\section*{Void growth at a via between two transport paths}

\subsection*{Statement}

Electrons flow from a bus of width $W$ and thickness $H$, through a via, into a line of width $w$ and thickness $h$. Atoms drift with the electrons, and both drift velocities are counted positive in that direction. The void volume $V$ at the line end of the via obeys
\begin{equation}
\frac{dV}{dt}=A_{\rm out}v_{\rm out}-\tau A_{\rm in}v_{\rm in},
\qquad A_{\rm out}=wh,\quad A_{\rm in}=WH,
\label{balance}
\end{equation}
where $0\le\tau\le1$ is the fraction of the arriving atoms that the via transmits. The remaining fraction $1-\tau$ collects on the bus side. With transport along the cap interface and along grain boundaries, and with the same current $I$ in both conductors,
\begin{equation}
\frac{dV}{dt}=BI\,(s_{\rm out}-\tau s_{\rm in}),\qquad
s_{\rm out}=\frac1h+\beta n,\qquad
s_{\rm in}=\frac1H+\frac{\beta}{d}.
\label{paths}
\end{equation}
Here $d$ is the mean spacing, across the bus, of boundaries that run along it, and $n$ is the number of such boundaries per unit width of the line; a bamboo line has $n=0$. The coefficients are
\begin{equation}
B=\frac{e\rho Z_i\delta_iD_i}{k_BT},\qquad
\beta=\frac{Z_b\delta_bD_b}{Z_i\delta_iD_i},
\label{coeff}
\end{equation}
with resistivity $\rho$, path thickness $\delta$, diffusivity $D$ and magnitude $Z$ of the effective charge number; $i$ marks the cap interface and $b$ a grain boundary.

A void that spans the line and has the critical length $L_v$ is reached after
\begin{equation}
t=\frac{L_v}{Bj\,(s_{\rm out}-\tau s_{\rm in})},\qquad j=\frac{I}{wh},
\label{time}
\end{equation}
if $s_{\rm out}>\tau s_{\rm in}$. Otherwise no void grows from $V=0$. A fully blocking liner, $\tau=0$, gives $t=L_v/v_{\rm out}$, which for a bamboo line is $L_vh/(Bj)$.

The widths have dropped out of the bracket in (\ref{paths}). With cap transport alone, $\tau=1$ and $H=h$, supply and demand cancel for every bus width.

\subsection*{Premises}

\begin{itemize}
\item The bus ends at the via. Both conductors have the same temperature, $\rho$, $B$ and $\beta$.
\item The current is constant, and a conducting liner on the trench walls of the line carries it past the void.
\item Stress gradients are left out of the driving force.
\item Atoms in the paths have the same volume as in the bulk. Transmitted atoms settle in the region that holds the void.
\item Grain boundaries that count as paths extend through the full metal thickness.
\end{itemize}

\subsection*{Dimensional form}

The product $Bj$ has the dimension length$^2$/time. The quantities $t$, $L_v$, $h$, $H$, $d$, $n$, $w$, $W$ and $Bj$ contain two dimensions, length and time, and so form seven independent groups, to which the pure numbers $\tau$ and $\beta$ are added. Equation (\ref{time}) reduces this set to
\begin{equation}
\frac{Bj\,t}{L_vh}=\frac{1}{1+\beta hn-\tau\left(h/H+\beta h/d\right)} .
\label{pi}
\end{equation}
At fixed $j$ the time is proportional to $L_v/j$ throughout. At fixed $I$ the blocked bamboo line has $t=L_vwh^2/(BI)$: one more power of $h$ enters through $j$.

\subsection*{Regimes and crossovers}

For each of $\tau$, $H$, $d$ and $h$, varied alone at fixed $j$, the time has the form
\begin{equation}
t=\frac{t_{\rm ref}}{1-x},
\label{master}
\end{equation}
with the entries below.

\begin{center}
\begin{tabular}{llll}
Varied & $x$ & $t_{\rm ref}$ & Condition\\ \hline
$\tau$ & $\tau s_{\rm in}/s_{\rm out}$ & $L_v/(Bjs_{\rm out})$ & none\\
$H$ & $H_c/H$ & $L_vH_c/(Bj\tau)$ & $s_{\rm out}>\tau\beta/d$\\
$d$ & $d_c/d$ & $L_vd_c/(Bj\tau\beta)$ & $s_{\rm out}>\tau/H$\\
$h$ & $h/h_c$ & $L_vh/(Bj)$ & $\tau s_{\rm in}>\beta n$
\end{tabular}
\end{center}

The last three rows take $\tau>0$ and $\beta>0$, and
\begin{equation}
H_c=\frac{\tau}{s_{\rm out}-\tau\beta/d},\qquad
d_c=\frac{\tau\beta}{s_{\rm out}-\tau/H},\qquad
h_c=\frac{1}{\tau s_{\rm in}-\beta n}.
\label{thresholds}
\end{equation}

\begin{itemize}
\item \emph{Weak supply, $x\ll1$:} $t=t_{\rm ref}(1+x+\dots)$. This covers small $\tau$, a thick bus, a coarse-grained bus and a thin line.
\item \emph{Crossover, $x=1/2$:} the supply doubles the reference time. It lies at $H_c/H=1/2$, $d_c/d=1/2$ and $h/h_c=1/2$.
\item \emph{Near balance, $x\to1$ from below:} the time diverges. For the bus thickness, $t/t_{\rm ref}=H_c/(H-H_c)+1$, whose second term is the leading correction.
\item \emph{Excess supply, $x>1$:} metal accumulates, with $dV/dt=-(whL_v/t_{\rm ref})\,x\,(1-1/x)$. For $x\gg1$ the last bracket holds the leading correction.
\end{itemize}

If the condition for $H$ or $d$ fails, no value of that quantity lets a void grow. If instead $g=\beta n-\tau s_{\rm in}>0$, a void grows at every line thickness, and
\begin{equation}
t=\frac{L_v}{Bj}\,\frac{h}{1+gh}
=\begin{cases}
\dfrac{L_vh}{Bj}\,(1-gh+\dots), & gh\ll1,\\
\dfrac{L_v}{Bjg}\left(1-\dfrac{1}{gh}+\dots\right), & gh\gg1,
\end{cases}
\label{thick}
\end{equation}
with the crossover at $h=1/g$.

\subsection*{Temperature}

Let the line be bamboo, $\tau>0$ and $h<H/\tau$. Let $D_i=D_{i0}e^{-E_i/k_BT}$ and $\beta=\beta_\infty e^{-\Delta E/k_BT}$ with $\Delta E>0$, and let the other factors in (\ref{coeff}) be independent of temperature. Then
\begin{equation}
t=\frac{t_i}{1-\beta/\beta_c},\qquad
t_i=\frac{L_v}{Bj(1/h-\tau/H)},\qquad
\beta_c=\frac d\tau\left(\frac1h-\frac\tau H\right).
\label{temperature}
\end{equation}
For $\beta_\infty>\beta_c$ voids grow only below
\begin{equation}
T_x=\frac{\Delta E}{k_B\ln(\beta_\infty/\beta_c)} .
\label{tx}
\end{equation}
At low temperature $t=t_i(1+\beta/\beta_c+\dots)$. Just below $T_x$,
\begin{equation}
t\simeq t_i\,\frac{k_BT_x^2}{\Delta E\,(T_x-T)} .
\label{neartx}
\end{equation}
In the formal limit $k_BT\gg\Delta E$ the supply parameter tends to $\beta_\infty/\beta_c$, with the leading factor $1-\Delta E/k_BT$.

The void time at fixed $j$ has a single minimum, at the temperature $T_m<T_x$ that solves
\begin{equation}
\frac{\beta(T_m)}{\beta_c}=\frac{E_i-k_BT_m}{E_i-k_BT_m+\Delta E}.
\label{tm}
\end{equation}

\subsection*{Numbers for a barrierless via}

The model system is a Cu-type bamboo line with $w=$ 50 nm and $h=$ 100 nm, fed by a bus with $W=$ 1000 nm and $H=$ 200 nm. The current is 0.1 mA, so $j=$ 2 MA/cm$^2$; the critical length is 100 nm and the temperature 378 K. The absence of a barrier is represented by the assumed value $\tau=$ 1.

The other assumed parameters are $d=$ 500 nm, $\rho=$ 40 $\Omega$\,nm, $Z_i=$ 1, $\delta_i=$ 0.5 nm, $D_{i0}=$ 0.1 cm$^2$/s, $E_i=$ 0.9 eV, $\beta_\infty=$ 300 and $\Delta E=$ 0.2 eV. The results below are those of this model.

At 378 K, $\beta=$ 0.647 and $s_{\rm in}/s_{\rm out}=$ 0.629. The drift velocity in the line is 0.106 nm per day of 86400 s, and $v_{\rm out}/v_{\rm in}=$ 63.6. The large area of the bus offsets most of this velocity ratio in the volume balance.

\begin{center}
\begin{tabular}{lc}
Transmission $\tau$ & Void time (days)\\ \hline
0 (blocking liner) & 941\\
0.5 & 1370\\
1 (barrierless) & 2540
\end{tabular}
\end{center}

For $\tau=$ 1 the thresholds, each with the other quantities held fixed, are $H_c=$ 115 nm, $d_c=$ 129 nm and $h_c=$ 159 nm. Void growth needs a bus thicker than $H_c$, a boundary spacing larger than $d_c$ or a line thinner than $h_c$, respectively.

The balance temperature is $T_x=$ 484.8 K, and the shortest void time, 71.5 days, occurs at $T_m=$ 464.5 K. At 573 K the ratio $s_{\rm in}/s_{\rm out}$ is 1.54, which exceeds 1, so no void grows there. In this model a void-free run at 573 K therefore does not imply a void-free line at 378 K.

Only the curve for the barrierless via turns upward on heating, beyond its minimum at $T_m$; the other two fall throughout the range shown, which ends just below the barrierless $T_x$. Plotted is the void time against temperature for $\tau=0$, 0.5 and 1, at fixed $j=$ 2 MA/cm$^2$, $h=$ 100 nm, $H=$ 200 nm, $d=$ 500 nm and $L_v=$ 100 nm.

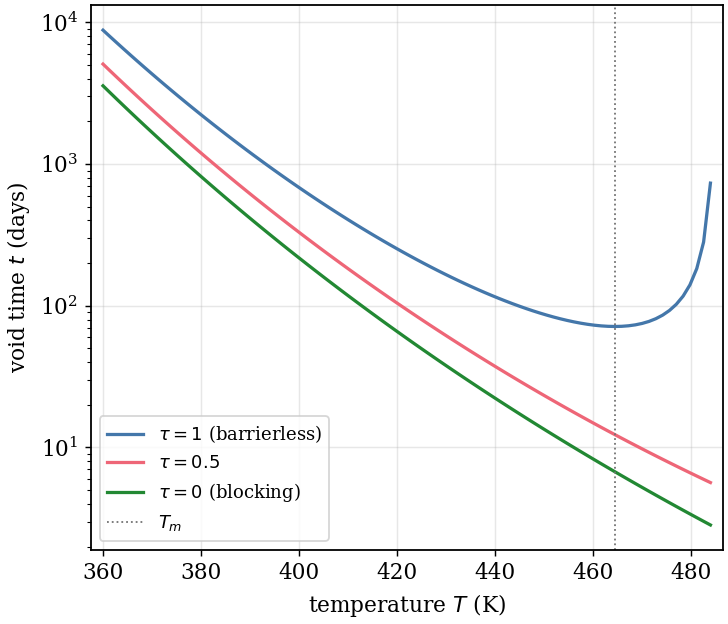

\subsection*{Proofs}

\emph{Transport.} The electron wind exerts a force of magnitude $eZ\rho j$ on an atom. By the Nernst--Einstein relation the drift velocity inside a path is $DeZ\rho j/(k_BT)$. In the line the cap path has cross-section $w\delta_i$, and the $nw$ boundaries together have cross-section $nwh\delta_b$. The volume flow is therefore
\begin{equation}
A_{\rm out}v_{\rm out}
=\frac{e\rho j}{k_BT}\left(w\delta_iZ_iD_i+nwh\,\delta_bZ_bD_b\right)
=Bjwh\left(\frac1h+\beta n\right)=BIs_{\rm out}.
\label{flow}
\end{equation}
The same steps for the bus, with $I/(WH)$ for the current density and $1/d$ for $n$, give $A_{\rm in}v_{\rm in}=BIs_{\rm in}$.

\emph{Balance.} Take a fixed region at the line end that contains the void. Metal volume leaves it at the rate $A_{\rm out}v_{\rm out}$ and enters at the rate $\tau A_{\rm in}v_{\rm in}$. The region has constant volume, so the void gains what the metal loses. This is (\ref{balance}), and (\ref{flow}) turns it into (\ref{paths}). The rate is constant; setting $V=whL_v$ gives (\ref{time}).

\emph{Regimes.} In (\ref{time}) collect the terms of $s_{\rm out}-\tau s_{\rm in}$ that do not contain the varied quantity and take them out as a factor. For $H$ this gives
\begin{equation}
s_{\rm out}-\frac{\tau\beta}{d}-\frac{\tau}{H}
=\frac{\tau}{H_c}\left(1-\frac{H_c}{H}\right),
\end{equation}
and likewise for $\tau$ and $d$. For $h$ the factor is $1/h$, since $s_{\rm out}-\tau s_{\rm in}=(1/h)(1-h/h_c)$. The geometric series gives the corrections for small $x$. Replacing $-1/h_c$ by $g$ gives (\ref{thick}), and expansion in $gh$ or in $1/(gh)$ gives its two limits.

\emph{Temperature.} With $n=0$ the row for $d$ has $d_c/d=\beta/\beta_c$, which proves (\ref{temperature}). The condition $\beta=\beta_c$ yields (\ref{tx}), and hence
\begin{equation}
\frac{\beta}{\beta_c}=\exp\left[-\frac{\Delta E}{k_B}\left(\frac1T-\frac1{T_x}\right)\right].
\end{equation}
To first order in $T_x-T$, $1-\beta/\beta_c=\Delta E(T_x-T)/(k_BT_x^2)$, which proves (\ref{neartx}).

For the minimum, write $y=1/(k_BT)$, $y_x=1/(k_BT_x)$ and $q=\beta/\beta_c=e^{-\Delta E(y-y_x)}$. At fixed $j$ the growth rate is proportional to $y\,e^{-E_iy}(1-q)$, and the derivative of its logarithm is
\begin{equation}
\frac1y-E_i+\frac{\Delta E}{e^{\Delta E(y-y_x)}-1}.
\end{equation}
For $y>y_x$ this falls strictly from $+\infty$ to $-E_i$. It has one zero, where the growth rate is largest and the void time smallest. Since the last term equals $\Delta E\,q/(1-q)$, the zero satisfies $q/(1-q)=(E_i-k_BT_m)/\Delta E$, which is (\ref{tm}).